\section*{Pressure sum rule for vacancies and self-interstitials}

Hydrostatic pressure $p$, positive in compression, shifts the equilibrium populations of vacancies (V) and self-interstitials (I) in silicon. A two-site model shows why the atomic volume drops out of their product. The defects are neutral, the temperature $T$ is fixed, and $k$ is Boltzmann's constant.

\subsection*{Two sites, two modes}

Take $N$ atoms with a fixed volume $\Omega$ per lattice site. One lattice site may be empty ($n_V=1$, otherwise 0), and one interstitial site may be filled ($n_I=1$, otherwise 0). The atom leaving the vacancy goes to the surface and adds a lattice site; the interstitial atom comes from the surface and removes one.

Each defect site $d=V,I$ has an elastic cage of volume $v$ and bulk modulus $B$, whose volume change $u_d$ is a classical mode. A defect loads its cage with a stress $P_d/v$, negative for an inward pull. Energy and volume are
\begin{align}
E&=\sum_d\left[n_dE_d+\frac{B}{2v}\left(u_d-\frac{n_dP_d}{B}\right)^2\right],\\
\mathcal V&=(N+n_V-n_I)\,\Omega+u_V+u_I .
\end{align}
The relaxed formation energies $E_d$, the dipole strengths $P_d$, $\Omega$ and $v$ are assumed parameters.

\subsection*{Solution}

States have weight $e^{-(E+p\mathcal V)/kT}$. Each mode is therefore Gaussian, with mean $(n_dP_d-pv)/B$, so creating a defect shifts it by the relaxation volume
\begin{equation}
V_{\mathrm{rel},d}=P_d/B .
\end{equation}
Integration over $u_d$ gives the factor
\begin{equation}
\sqrt{\frac{2\pi kTv}{B}}\,
\exp\left(\frac{p^2v}{2BkT}-\frac{p\,n_dV_{\mathrm{rel},d}}{kT}\right).
\end{equation}
Summing the four configurations yields the partition function $Z=Z_0(1+x_V)(1+x_I)$, where $Z_0$ belongs to the perfect crystal and
\begin{gather}
x_d=e^{-(E_d+pV_{f,d})/kT},\\
V_{f,V}=\Omega+V_{\mathrm{rel},V},\qquad
V_{f,I}=-\Omega+V_{\mathrm{rel},I}.\label{eq:vf}
\end{gather}
Adding these formation volumes gives
\begin{equation}
\frac{d\ln(x_Ix_V)}{dp}=-\frac{V_{\mathrm{rel},I}+V_{\mathrm{rel},V}}{kT}.\label{eq:model}
\end{equation}
The product $x_Ix_V$ is the relative weight of the configuration containing both defects. That configuration has $N$ lattice sites, like the perfect crystal, so $\Omega$ cancels.

\subsection*{Numbers}

The compiled silicon values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018), taken as independent of $T$ and $p$, give $B=(C_{11}+2C_{12})/3=97.8$ GPa. Assume $\Omega=20$~\AA$^3$, $P_V=-6$ eV, $P_I=10$ eV, $E_V=3$ eV and $E_I=3.5$ eV; the assumed cage volume $v=100$~\AA$^3$ does not enter $x_d$. At $T=1300$ K and $p=1$ GPa the model gives:

\begin{center}
\begin{tabular}{lccc}
 & $V_{\mathrm{rel}}$ (\AA$^3$) & $V_f$ (\AA$^3$) & $x(p)/x(0)$\\
\hline
Vacancy & $-9.83$ & $10.17$ & $0.567$\\
Interstitial & $16.38$ & $-3.62$ & $1.224$\\
Pair & $6.55$ & $6.55$ & $0.694$
\end{tabular}
\end{center}

Pressure suppresses vacancies, because their inward relaxation is smaller than $\Omega$, and favours interstitials. The product falls with logarithmic slope $-0.365$ GPa$^{-1}$.

How much of this response depends on the assumed volume per site? The plot shows $x(p)/x(0)$ against $\Omega$ at $T=1300$ K and $p=1$ GPa, with the relaxation volumes held fixed: pressure suppresses vacancies only for $\Omega>9.83$~\AA$^3$ and favours interstitials only for $\Omega>16.38$~\AA$^3$. On the logarithmic axis the two lines have equal and opposite slopes, so the ratio for the pair stays at $0.694$ whatever the value of $\Omega$.

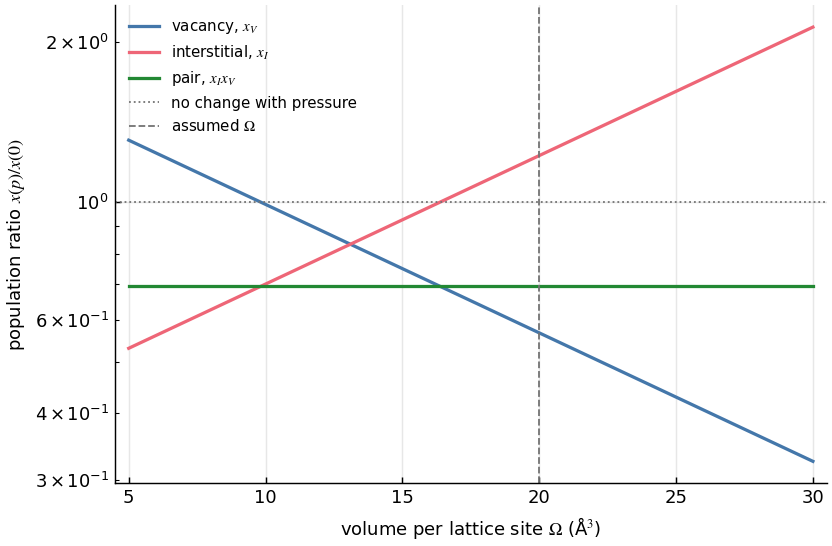

\subsection*{Comparison with the general statement}

For dilute, noninteracting defects in equilibrium with the surface, the number per lattice site is $C_d^*\propto e^{-G_d/kT}$, with a constant prefactor and Gibbs formation energy $G_d$. Since $(\partial G_d/\partial p)_T=V_{f,d}$,
\begin{equation}
\frac{d\ln C_d^*}{dp}=-\frac{V_{f,d}}{kT},\qquad
\frac{d\ln(C_I^*C_V^*)}{dp}=-\frac{V_{\mathrm{rel},I}+V_{\mathrm{rel},V}}{kT}.\label{eq:general}
\end{equation}
Here $V_{\mathrm{rel},d}$ is the volume change at a fixed number of lattice sites, so site counting again gives Eq.~\eqref{eq:vf}, even for pressure-dependent volumes.

Equation~\eqref{eq:model} matches Eq.~\eqref{eq:general} with $x_d$ in place of $C_d^*$. The model's site occupancy $\theta_d=x_d/(1+x_d)$ obeys
\begin{equation}
\frac{d\ln\theta_d}{dp}=-(1-\theta_d)\frac{V_{f,d}}{kT},
\end{equation}
so its slope departs from the dilute law by the fraction $\theta_d$: at zero pressure, $2.3 \times 10^{-12}$ for vacancies and $2.7 \times 10^{-14}$ for interstitials.

For concentrations per unit volume, $C_d^*/\Omega$, in a compressible crystal with $d\ln\Omega/dp=-1/B$, the logarithmic slope of the product gains the term $2/B=0.0204$ GPa$^{-1}$.